\section{The Debye conductivity integral and its cubic low-temperature limit}

A temperature gradient in an electrically insulating crystal drives a heat current carried by lattice vibrations. With a linear phonon dispersion and a relaxation time for each frequency, the conductivity reduces to a single integral over frequency. If all phonons also share one temperature-independent mean free path, this integral gives a conductivity proportional to $T^3$ at low temperature.

\subsection{Premises and conventions}

The derivation rests on the following premises.

\begin{enumerate}
\item The crystal is homogeneous and elastically isotropic. It has three acoustic branches with the common dispersion $\omega=vq$, where $q=|\mathbf q|$. The group velocity is therefore $v\hat{\mathbf q}$, with $\hat{\mathbf q}=\mathbf q/q$.
\item The wavevectors fill a sphere of radius $q_D$. The sphere holds $n$ wavevectors per unit volume in each branch, where $n$ is the number of atoms per unit volume, so that there are $3n$ modes per unit volume.
\item The crystal is large compared with the phonon wavelengths that matter. A sum over wavevectors per unit volume then becomes $\int d^3q/(2\pi)^3$, and phonons are described by an occupation $f(\mathbf r,\mathbf q)$, equal for the three branches.
\item Scattering drives $f$ toward the Bose--Einstein occupation at the local temperature, with a positive relaxation time $\tau(\omega)$, which may also depend on $T$.
\item The state is steady, the gradient $\mathbf G=\nabla T$ is uniform, and terms beyond first order in $\mathbf G$ are dropped.
\end{enumerate}

The conductivity $\kappa$ is defined by $\mathbf J=-\kappa\nabla T$, where $\mathbf J$ is the energy crossing unit area per unit time. The equilibrium occupation is
\begin{equation}
f_0=\frac{1}{e^x-1},\qquad x=\frac{\hbar\omega}{k_BT}.
\label{eq:bose}
\end{equation}

The second premise fixes the cutoff. The sphere has volume $4\pi q_D^3/3$, and the density of wavevectors per unit volume of crystal is $1/(2\pi)^3$. Hence
\begin{equation}
n=\frac{q_D^3}{6\pi^2},\qquad
\omega_D=v(6\pi^2n)^{1/3},\qquad
\theta=\frac{\hbar\omega_D}{k_B},
\label{eq:cutoff}
\end{equation}
where $\theta$ is the Debye temperature of the model.

\subsection{The occupation to first order in the gradient}

In the steady state, the change of $f$ by drift balances the change by scattering:
\begin{equation}
v\hat{\mathbf q}\cdot\nabla f=-\frac{f-f_0}{\tau(\omega)} .
\label{eq:boltzmann}
\end{equation}
Write $f=f_0+f_1$, where $f_1$ is of first order in $\mathbf G$. The equilibrium part depends on position through $T(\mathbf r)$, so
\begin{equation}
\nabla f_0=\frac{\partial f_0}{\partial T}\,\mathbf G .
\end{equation}
Because $\mathbf G$ is uniform, $f_1$ also depends on position through $T$ alone. Its gradient therefore carries a second factor of $\mathbf G$ and is dropped. Equation~\eqref{eq:boltzmann} then gives
\begin{equation}
f_1=-\tau(\omega)\,v\,(\hat{\mathbf q}\cdot\mathbf G)\,
\frac{\partial f_0}{\partial T}.
\label{eq:f1}
\end{equation}

This solution is consistent with the conservation of energy. The scattering term changes the energy density at a rate proportional to the integral of $\hbar\omega f_1/\tau$ over $\mathbf q$. By \eqref{eq:f1} the integrand is odd under $\mathbf q\to-\mathbf q$, while the sphere is even, so the rate vanishes. The integral of $\hbar\omega f_1$ vanishes for the same reason. The local energy density is thus the equilibrium one at $T(\mathbf r)$, which gives the local temperature its meaning.

\subsection{From the heat current to the conductivity}

Each phonon carries energy $\hbar\omega$ with velocity $v\hat{\mathbf q}$. Summing over the three branches gives
\begin{equation}
\mathbf J=3\int_{q<q_D}\frac{d^3q}{(2\pi)^3}\,
\hbar\omega\,v\hat{\mathbf q}\,f .
\label{eq:current}
\end{equation}
The contribution of $f_0$ is odd in $\mathbf q$ and vanishes, as does that of the zero-point energy. Inserting $f_1$ leaves
\begin{equation}
J_i=-\sum_j G_j\;3\int_{q<q_D}\frac{d^3q}{(2\pi)^3}\,
\hbar\omega\,\tau v^2\,\hat q_i\hat q_j\,
\frac{\partial f_0}{\partial T}.
\label{eq:tensor}
\end{equation}

Everything in the integrand except $\hat q_i\hat q_j$ depends on $q$ alone, so the angular integral can be done first. For $i\neq j$ it vanishes, because reversing one component changes the sign of the integrand. For $i=j$ the three integrals are equal by symmetry, and their sum is $4\pi$ because $\hat{\mathbf q}$ has unit length. Therefore
\begin{equation}
\int d\Omega\,\hat q_i\hat q_j=\frac{4\pi}{3}\,\delta_{ij}.
\label{eq:angle}
\end{equation}
The conductivity is thus a scalar. The three branches cancel the factor $1/3$, and $4\pi/(2\pi)^3=1/(2\pi^2)$:
\begin{equation}
\kappa=\frac{v^2}{2\pi^2}\int_0^{q_D}q^2\,
\hbar\omega\,\tau(\omega)\,
\frac{\partial f_0}{\partial T}\,dq .
\label{eq:kq}
\end{equation}
With $q=\omega/v$, the measure becomes $q^2dq=\omega^2d\omega/v^3$, and
\begin{equation}
\kappa=\frac{1}{2\pi^2v}\int_0^{\omega_D}\omega^2\,
\tau(\omega)\,\hbar\omega\,
\frac{\partial f_0}{\partial T}\,d\omega .
\label{eq:kw}
\end{equation}

The temperature derivative at fixed $\omega$ follows from \eqref{eq:bose}. Since $\partial x/\partial T=-x/T$ and $df_0/dx=-e^x/(e^x-1)^2$,
\begin{equation}
\hbar\omega\,\frac{\partial f_0}{\partial T}
=k_BT\,x\cdot\frac{x}{T}\,\frac{e^x}{(e^x-1)^2}
=k_B\,\frac{x^2e^x}{(e^x-1)^2}.
\label{eq:modeheat}
\end{equation}
This is the heat capacity of one mode. Substituting $\omega=k_BTx/\hbar$ gives $\omega^2d\omega=(k_BT/\hbar)^3x^2dx$, and the upper limit $\omega_D$ becomes $\theta/T$. The result is the Debye conductivity integral,
\begin{equation}
\boxed{\;
\kappa=\frac{k_B}{2\pi^2v}\left(\frac{k_BT}{\hbar}\right)^3
\int_0^{\theta/T}\tau(x)\,
\frac{x^4e^x}{(e^x-1)^2}\,dx\; }
\label{eq:debye}
\end{equation}
where $\tau(x)$ stands for $\tau(\omega)$ at $\omega=k_BTx/\hbar$. Two powers of $x$ come from the density of modes and two from the heat capacity of a mode.

\subsection{One mean free path for all phonons}

Now add the premise that scattering at the crystal boundaries limits every phonon to the same mean free path $L$. Then $\tau=L/v$ is independent of frequency and leaves the integral:
\begin{equation}
\kappa=\frac{k_BL}{2\pi^2v^2}\left(\frac{k_BT}{\hbar}\right)^3I(y),
\qquad
I(y)=\int_0^y\frac{x^4e^x}{(e^x-1)^2}\,dx,
\qquad y=\frac{\theta}{T}.
\label{eq:boundary}
\end{equation}

To evaluate $I(\infty)$, differentiate the geometric series $1/(e^x-1)=\sum_{m\ge1}e^{-mx}$, valid for $x>0$, and change the sign:
\begin{equation}
\frac{e^x}{(e^x-1)^2}=\sum_{m=1}^{\infty}m\,e^{-mx}.
\label{eq:series}
\end{equation}
All terms are positive, so the monotone convergence theorem allows the sum and the integral to be interchanged. With $\int_0^\infty x^4e^{-mx}dx=4!/m^5$,
\begin{equation}
I(\infty)=\sum_{m=1}^{\infty}m\,\frac{4!}{m^5}
=24\sum_{m=1}^{\infty}\frac1{m^4}
=24\cdot\frac{\pi^4}{90}=\frac{4\pi^4}{15},
\label{eq:Iinf}
\end{equation}
where the last sum is the zeta function value $\zeta(4)=\pi^4/90$.

The same series bounds the part beyond $y$. Repeated integration by parts gives
\begin{equation}
m\int_y^\infty x^4e^{-mx}dx
=e^{-my}\left(y^4+\frac{4y^3}{m}+\frac{12y^2}{m^2}
+\frac{24y}{m^3}+\frac{24}{m^4}\right).
\end{equation}
Replacing $m$ by 1 inside the bracket does not decrease it. Summing $e^{-my}$ over $m$ then yields
\begin{equation}
0<I(\infty)-I(y)<
\frac{y^4+4y^3+12y^2+24y+24}{e^y-1}.
\label{eq:tail}
\end{equation}
The right-hand side tends to zero as $y\to\infty$, because the exponential grows faster than any power. Hence $I(\theta/T)\to4\pi^4/15$ for $T\ll\theta$. Inserting this limit into \eqref{eq:boundary}, with the prefactor $\frac{1}{2\pi^2}\cdot\frac{4\pi^4}{15}=\frac{2\pi^2}{15}$, gives
\begin{equation}
\boxed{\;
\kappa=\frac{2\pi^2}{15}\,
\frac{k_B^4\,T^3L}{\hbar^3v^2}
\qquad(T\ll\theta,\ \tau=L/v)\; }
\label{eq:cubic}
\end{equation}
The cutoff has dropped out, so the atomic density no longer enters. Doubling the temperature at fixed $L$ and $v$ raises $\kappa$ by a factor of eight.

\subsection{Three consequences}

\paragraph{Relation to the heat capacity.}
The lattice heat capacity per unit volume is the sum of \eqref{eq:modeheat} over all modes. For $T\ll\theta$,
\begin{equation}
C=\frac{3k_B}{2\pi^2}\left(\frac{k_BT}{\hbar v}\right)^3
\frac{4\pi^4}{15}
=\frac{2\pi^2}{5}\,k_B\left(\frac{k_BT}{\hbar v}\right)^3 .
\label{eq:heatcap}
\end{equation}
Comparison with \eqref{eq:cubic} shows that $\kappa=\frac13CvL$. With $v$ and $L$ fixed, the factor $T^3$ in the conductivity is the factor $T^3$ in the heat capacity.

\paragraph{The high-temperature end.}
The identity $e^x/(e^x-1)^2=1/[4\sinh^2(x/2)]$ puts the integrand of $I$ in the form $x^2h(x)$, with $h(x)=[(x/2)/\sinh(x/2)]^2$. The function $h$ decreases from 1 as $x$ grows from zero. Thus $h(y)\,y^3/3\le I(y)\le y^3/3$, and $I(y)/(y^3/3)\to1$ as $y\to0$. With \eqref{eq:cutoff}, the conductivity for $T\gg\theta$ at the same fixed $L$ tends to
\begin{equation}
\kappa\to\frac{k_BL\,\omega_D^3}{6\pi^2v^2}=n\,k_B\,v\,L .
\label{eq:highT}
\end{equation}
This equals $\frac13CvL$ with the classical heat capacity $C=3nk_B$. For a fixed mean free path, the model therefore passes from a cubic rise to a constant.

The plot below shows this passage for fixed $L$, $v$ and $n$, with $\kappa$ from \eqref{eq:boundary} in units of its high-temperature limit $nk_BvL$. The full integral follows the cubic law at low temperature, then bends away below it and approaches the constant. The two limiting forms cross at $T/\theta=$ 0.234, where the full conductivity lies clearly below both.

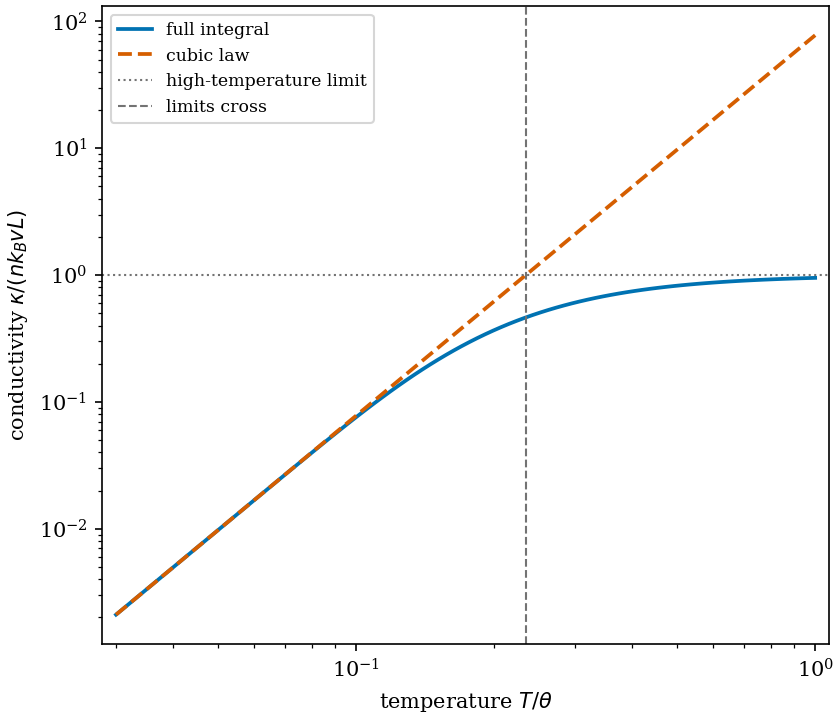

\paragraph{The frequency that contributes most.}
For constant $\tau$, the conductivity per unit frequency is proportional to $x^4/[4\sinh^2(x/2)]$. Setting its logarithmic derivative to zero gives $4/x=\coth(x/2)$, or
\begin{equation}
\tanh\frac{x_p}{2}=\frac{x_p}{4}.
\label{eq:peak}
\end{equation}
At $x=0$ the left-hand side has slope $1/2$ and the right-hand side has slope $1/4$. Since $\tanh$ is concave for positive argument and bounded, there is one positive root, $x_p=$ 3.830. The corresponding wavelength is
\begin{equation}
\lambda_p=\frac{2\pi v}{\omega_p}=\frac{2\pi\hbar v}{x_pk_BT}.
\label{eq:wavelength}
\end{equation}
For constant $\tau$ and $\theta/T>x_p$, the frequency $\omega_p$ lies below the cutoff, and comparing $\lambda_p$ with the crystal size tests the third premise.

\subsection{Numerical illustration: a semiconductor crystal near absolute zero}

Consider a model undoped semiconductor crystal at $T=$ 1.5 K in which boundary scattering sets the mean free path $L=$ 4 mm. The model has an assumed sound speed $v=$ 6000 m/s and an assumed atomic density $n=$ 5 × 10²⁸ m$^{-3}$. The results below belong to this model.

First, the temperature condition is checked. Equation~\eqref{eq:cutoff} gives $\theta=$ 658 K, hence $\theta/T=$ 439. By \eqref{eq:tail}, replacing $I(\theta/T)$ by $4\pi^4/15$ changes the conductivity by a relative amount below 4.2 × 10⁻¹⁸², so the cubic law may be used.

Next, the wavelength is compared with the mean free path. Equation~\eqref{eq:wavelength} gives $\lambda_p=$ 50.1 nm. The ratio $L/\lambda_p$ is 8.0 × 10⁴, so the wavelength of the largest contribution is short compared with the mean free path.

The relaxation time is $\tau=L/v=$ 667 ns for every mode. Equation~\eqref{eq:cubic} then yields
\begin{equation}
\kappa=\frac{2\pi^2}{15}\,\frac{k_B^4T^3L}{\hbar^3v^2}
=15.3\ \mathrm{W\,m^{-1}\,K^{-1}} .
\end{equation}